# Appendix: Critical filler radius for heat conduction through a filled die-attach joint

## 1. Premises and conventions

A joint fills the layer $0<z<L$ with cross-section $A$ and volume $V=AL$. It consists of a resin of thermal conductivity $k_m$ and solid spheres of conductivity $k_p$ and radius $a$. The spheres occupy the volume fraction $\phi$, with $0<\phi<1$. The derivation rests on these premises.

1. Conduction is steady, there are no heat sources, and Fourier's law $\mathbf q=-k\nabla T$ holds in each phase. Both conductivities are positive, isotropic and constant.
2. The spheres touch neither each other nor the boundary of the joint.
3. Each interface has a uniform thermal resistance $R_k>0$, defined per unit area (unit m² K/W). The normal heat flux is continuous across it, and the temperature jumps in proportion to that flux.
4. The face $z=0$ is held at $T=0$ and the face $z=L$ at $T=gL$, with $g>0$. The side walls are parallel to $z$ and insulated. Temperatures are measured from that of the lower face.

At a sphere's surface, $r$ is the distance from its centre, $\theta$ is the angle from the $z$ axis, and subscripts $p$ and $m$ denote the sides of the particle and the resin. With $j$ the flux leaving the sphere, premise 3 reads

$$
j=-k_p\,\partial_rT_p=-k_m\,\partial_rT_m,\qquad T_p-T_m=R_k\,j . \tag{1}
$$

The joint conductivity $k_{\rm eff}$ is defined by the heat flow $A\,k_{\rm eff}\,g$ that enters at the hot face and leaves at the cold one. It describes the layer between its two faces, so contact resistances at the die and the substrate are not part of it.

The question is when $k_{\rm eff}>k_m$. Sections 3 to 5 answer it for a dilute filler. Section 6 shows that the same threshold holds at every volume fraction the premises allow.

## 2. An integral identity

Let $u$ be any function that is smooth within each phase and may jump at the interfaces. Since $\nabla\cdot(k\nabla T)=0$ in each phase, the divergence theorem gives

$$
\int_m k_m\nabla T\cdot\nabla u\,dV=\oint_{\rm outer}u\,k_m\partial_nT\,dS-\sum\oint u_m\,k_m\partial_rT_m\,dS,
$$

$$
\int_p k_p\nabla T\cdot\nabla u\,dV=\sum\oint u_p\,k_p\partial_rT_p\,dS .
$$

The sums run over the spheres. The minus sign in the first line arises because the outward normal of the resin points into the sphere. Adding the lines and inserting equation (1) yields

$$
\int k\,\nabla T\cdot\nabla u\,dV+\frac1{R_k}\sum\oint(T_p-T_m)(u_p-u_m)\,dS=\oint_{\rm outer}u\,k_m\partial_nT\,dS . \tag{2}
$$

Two choices of $u$ are needed. On the insulated walls $\partial_nT=0$, and over the hot face $\int k_m\partial_zT\,dS=A\,k_{\rm eff}\,g$.

**Choice $u=z$.** This function has no jump, vanishes on the cold face and equals $L$ on the hot face. Hence

$$
\int k\,\partial_zT\,dV=V\,k_{\rm eff}\,g . \tag{3}
$$

**Choice $u=T$.** Define the functional

$$
E[T]=\int k\,|\nabla T|^2\,dV+\frac1{R_k}\sum\oint(T_p-T_m)^2\,dS .
$$

Since $T=gL$ on the hot face and $T=0$ on the cold face,

$$
E[T]=V\,k_{\rm eff}\,g^2 . \tag{4}
$$

A further relation connects $g$ with the temperature field. The divergence theorem applied to $T$ itself in each phase gives

$$
gV=\int\partial_zT\,dV+\sum\oint(T_m-T_p)\cos\theta\,dS . \tag{5}
$$

The left side is the outer surface integral of $T n_z$, to which the hot face contributes $gLA$ and the other surfaces nothing. The last term accounts for the part of the temperature drop that occurs at the interfaces.

## 3. One sphere in a uniform gradient

Consider one sphere centred at the origin in unbounded resin, with $T\to g\,r\cos\theta$ far away. The functions $r\cos\theta$ and $\cos\theta/r^2$ satisfy Laplace's equation. The first is regular at the centre and the second decays at infinity, so we try

$$
T_m=g\left(r-\frac{\beta a^3}{r^2}\right)\cos\theta,\qquad T_p=g\,C\,r\cos\theta . \tag{6}
$$

The radial derivatives at $r=a$ are $g(1+2\beta)\cos\theta$ in the resin and $gC\cos\theta$ in the sphere. The two conditions in equation (1) become

$$
k_pC=k_m(1+2\beta), \tag{7}
$$

$$
Ca-(1-\beta)a=-R_kk_pC\quad\Longrightarrow\quad C\left(1+\frac{R_kk_p}{a}\right)=1-\beta . \tag{8}
$$

It is convenient to define

$$
k_s=\frac{k_p}{1+R_kk_p/a},\qquad\text{or equivalently}\qquad \frac1{k_s}=\frac1{k_p}+\frac{R_k}{a}. \tag{9}
$$

Equation (8) then says $k_pC=k_s(1-\beta)$. Inserting this in equation (7) gives $k_s(1-\beta)=k_m(1+2\beta)$, and therefore

$$
\beta=\frac{k_s-k_m}{k_s+2k_m},\qquad C=\frac{k_s}{k_p}\,\frac{3k_m}{k_s+2k_m}. \tag{10}
$$

For $R_k=0$ equation (9) gives $k_s=k_p$. The field in the resin around a sphere with interface resistance is thus the field around a perfectly bonded sphere of conductivity $k_s$.

This solution is unique. The difference $w$ of two solutions obeys equation (1) and vanishes at infinity. A harmonic function with that property falls off at least as $1/r$, and its gradient at least as $1/r^2$. Apply the steps that led to equation (2) to $T=u=w$ inside a large sphere of radius $\rho$. The outer integral is then at most of order $\rho^2\cdot\rho^{-1}\cdot\rho^{-2}=\rho^{-1}$ and tends to zero. What remains is a sum of non-negative terms equal to zero, so $w$ is constant in each phase and has no jump. As it vanishes at infinity, $w=0$.

## 4. Conductivity of the dilute joint

Subtract $k_m$ times equation (5) from equation (3). The resin integrals cancel:

$$
V g\,(k_{\rm eff}-k_m)=\sum\left[(k_p-k_m)\int_p\partial_zT\,dV-k_m\oint(T_m-T_p)\cos\theta\,dS\right].
$$

Within each sphere $\int_p\partial_zT\,dV=\oint T_p\cos\theta\,dS$, so the terms with $k_mT_p$ cancel as well:

$$
V g\,(k_{\rm eff}-k_m)=\sum\left[k_p\int_p\partial_zT\,dV-k_m\oint T_m\cos\theta\,dS\right]. \tag{11}
$$

Up to this point no assumption of low concentration has been used. The dilute premise now enters: to leading order in $\phi$, each sphere responds as an isolated sphere in the gradient $g$. Equation (6) then applies around each centre, apart from an additive constant. That constant does not contribute to equation (11), because $\oint\cos\theta\,dS=0$ and its gradient is zero.

Let $v=4\pi a^3/3$ be the volume of a sphere. With $\oint\cos^2\theta\,dS=4\pi a^2/3=v/a$, the two integrals are

$$
\int_p\partial_zT\,dV=gCv,\qquad \oint T_m\cos\theta\,dS=g(1-\beta)v .
$$

By equation (7), the bracket in equation (11) equals

$$
gv\left[k_m(1+2\beta)-k_m(1-\beta)\right]=3\,g\,v\,k_m\beta .
$$

The spheres together have the volume $\phi V$. To first order in $\phi$,

$$
k_{\rm eff}=k_m\left[1+3\phi\,\frac{k_s-k_m}{k_s+2k_m}\right]. \tag{12}
$$

## 5. The critical radius

The denominator in equation (12) is positive, so the sign of the first-order change is the sign of $k_s-k_m$. From equation (9),

$$
k_s-k_m=\frac{a\,k_p-k_m(a+R_kk_p)}{a+R_kk_p}=\frac{a(k_p-k_m)-R_kk_mk_p}{a+R_kk_p}. \tag{13}
$$

The denominator is again positive. Two cases follow.

- If $k_p\le k_m$, the numerator is negative for every $a>0$. The filler then lowers the conductivity at any radius.
- If $k_p>k_m$, the numerator is positive exactly when $a$ exceeds

$$
\boxed{\,a_c=\frac{R_k\,k_m\,k_p}{k_p-k_m}\,} \tag{14}
$$

Hence the filler raises the joint conductivity if and only if $k_p>k_m$ and $a>a_c$. The length $a_c$ is a radius; the corresponding diameter is $2a_c$.

Dividing numerator and denominator of equation (14) by $k_mk_p$ gives an equivalent form of the threshold:

$$
a_c\left(\frac1{k_m}-\frac1{k_p}\right)=R_k .
$$

The left side is the resistance per unit area saved when a length $a_c$ of resin is replaced by filler. At the critical radius this saving equals the interface resistance.

Three limits follow from equations (9), (10) and (14).

- For $k_p\to\infty$ the critical radius tends to $R_kk_m$. Since $k_p/(k_p-k_m)>1$, it stays above this value for every finite $k_p>k_m$. A better conducting filler therefore cannot bring the threshold below $R_kk_m$.
- For $k_p\to k_m$ from above, $a_c$ grows without bound.
- For $a\to0$ at fixed $R_k$, $k_s\to0$ and $\beta\to-1/2$. The factor in equation (12) becomes $1-3\phi/2$, the same as for spheres with $k_p=0$.

## 6. The threshold at any volume fraction

The dilute premise is now dropped. Two bounds on $k_{\rm eff}$ show that the threshold in equation (14) remains.

**Upper bound.** Let $T'=T+w$ be a trial field that has the prescribed face temperatures, so that $w=0$ on both faces. Expanding the functional gives $E[T']=E[T]+E[w]$ plus twice the left side of equation (2) with $u=w$. That left side is zero, because $w$ vanishes on the faces and $\partial_nT$ vanishes on the walls. As $E[w]\ge0$, it follows that $E[T]\le E[T']$.

Choose $T'=gz$ in the resin and $T'=gz_i+c\,g(z-z_i)$ in the sphere centred at height $z_i$, with a constant $c$. The jump at its surface is $T'_m-T'_p=g(1-c)\,a\cos\theta$. With equation (4) and $\oint\cos^2\theta\,dS=v/a$,

$$
k_{\rm eff}\le(1-\phi)k_m+\phi\left[k_pc^2+\frac{a}{R_k}(1-c)^2\right].
$$

Setting the derivative with respect to $c$ to zero gives $k_pc=(a/R_k)(1-c)$, hence $c=k_s/k_p$. The bracket is a convex quadratic in $c$, so this is its minimum, and its value there is $k_s$. Therefore

$$
k_{\rm eff}\le k_m+\phi\,(k_s-k_m). \tag{15}
$$

**Lower bound.** Write the integrands in equation (5) as products, $\partial_zT=(\sqrt k\,\partial_zT)(1/\sqrt k)$ in the volume and $(T_m-T_p)\cos\theta=\left[(T_m-T_p)/\sqrt{R_k}\right]\left[\sqrt{R_k}\cos\theta\right]$ on the interfaces. The Cauchy–Schwarz inequality, together with $(\partial_zT)^2\le|\nabla T|^2$, gives

$$
g^2V^2\le E[T]\left[\int\frac{dV}{k}+R_k\sum\oint\cos^2\theta\,dS\right]
=V k_{\rm eff}\,g^2\cdot V\left[\frac{1-\phi}{k_m}+\frac{\phi}{k_p}+\frac{\phi R_k}{a}\right].
$$

The last two terms combine to $\phi/k_s$ by equation (9), so that

$$
\frac1{k_{\rm eff}}\le\frac{1-\phi}{k_m}+\frac{\phi}{k_s}. \tag{16}
$$

**Consequence.** If $k_s<k_m$, equation (15) gives $k_{\rm eff}<k_m$. If $k_s>k_m$, the right side of equation (16) is smaller than $1/k_m$, and $k_{\rm eff}>k_m$. If $k_s=k_m$, both bounds coincide and $k_{\rm eff}=k_m$. By equation (13), these cases correspond for $k_p>k_m$ to $a<a_c$, $a>a_c$ and $a=a_c$. The criterion thus holds for every arrangement and volume fraction permitted by premises 1 to 4, while the magnitude in equation (12) is a first-order result.

The dilute formula is consistent with both bounds. To first order in $\phi$, the upper bound exceeds it by $\phi(k_s-k_m)^2/(k_s+2k_m)$, and the lower bound falls short of it by $2\phi k_m(k_s-k_m)^2/[k_s(k_s+2k_m)]$. Neither difference is negative.

## 7. Numerical illustration: alumina spheres in epoxy

Consider a model die-attach joint that represents alumina spheres in epoxy with a poorly wetted interface. Its parameters are assumed: $k_p$ = 30 W/(m K) for the filler, $k_m$ = 0.2 W/(m K) for the resin and $R_k$ = 2 × 10⁻⁶ m² K/W for the interface. The results belong to this model. Since $k_p>k_m$, a critical radius exists, and equation (14) gives

$$
a_c=\frac{R_kk_mk_p}{k_p-k_m},
$$

which evaluates to **403 nm**, or a diameter of 805 nm.

Two fillers, one on each side of the threshold, are compared at the volume fraction $\phi$ = 0.05. For each radius, $k_s$ follows from equation (9), the dilute conductivity from equation (12), and the bounds from equations (16) and (15). All conductivities are in W/(m K).

| Radius (nm) | $k_s$ | Lower bound | Dilute $k_{\rm eff}$ | Upper bound |
|---|---|---|---|---|
| 200 | 0.0997 | 0.190 | 0.194 | 0.195 |
| 2000 | 0.968 | 0.208 | 0.217 | 0.238 |

According to equation (12), the smaller spheres lower the joint conductivity by 3.01 percent, and the larger ones raise it by 8.42 percent. The bounds confirm both signs without the dilute premise: for the smaller spheres the upper bound lies below $k_m$, and for the larger spheres the lower bound lies above it. At equal filler conductivity, interface resistance and volume fraction, the radius alone decides whether this model joint gains or loses.

The dilute conductivity and both bounds cross $k_m$ at the same radius, $a_c$ = 403 nm. They are plotted against the sphere radius $a$ from equations (12), (15) and (16), with $\phi$ = 0.05, $k_p$ = 30 W/(m K), $k_m$ = 0.2 W/(m K) and $R_k$ = 2 × 10⁻⁶ m² K/W held fixed. To the left of the crossing all three curves lie below the resin value, and to the right all three lie above it.

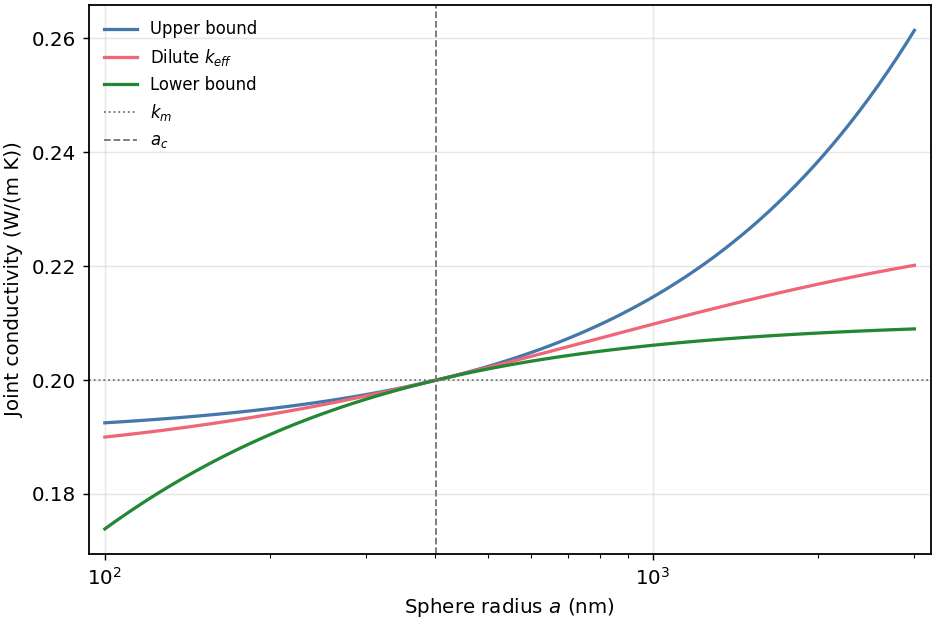

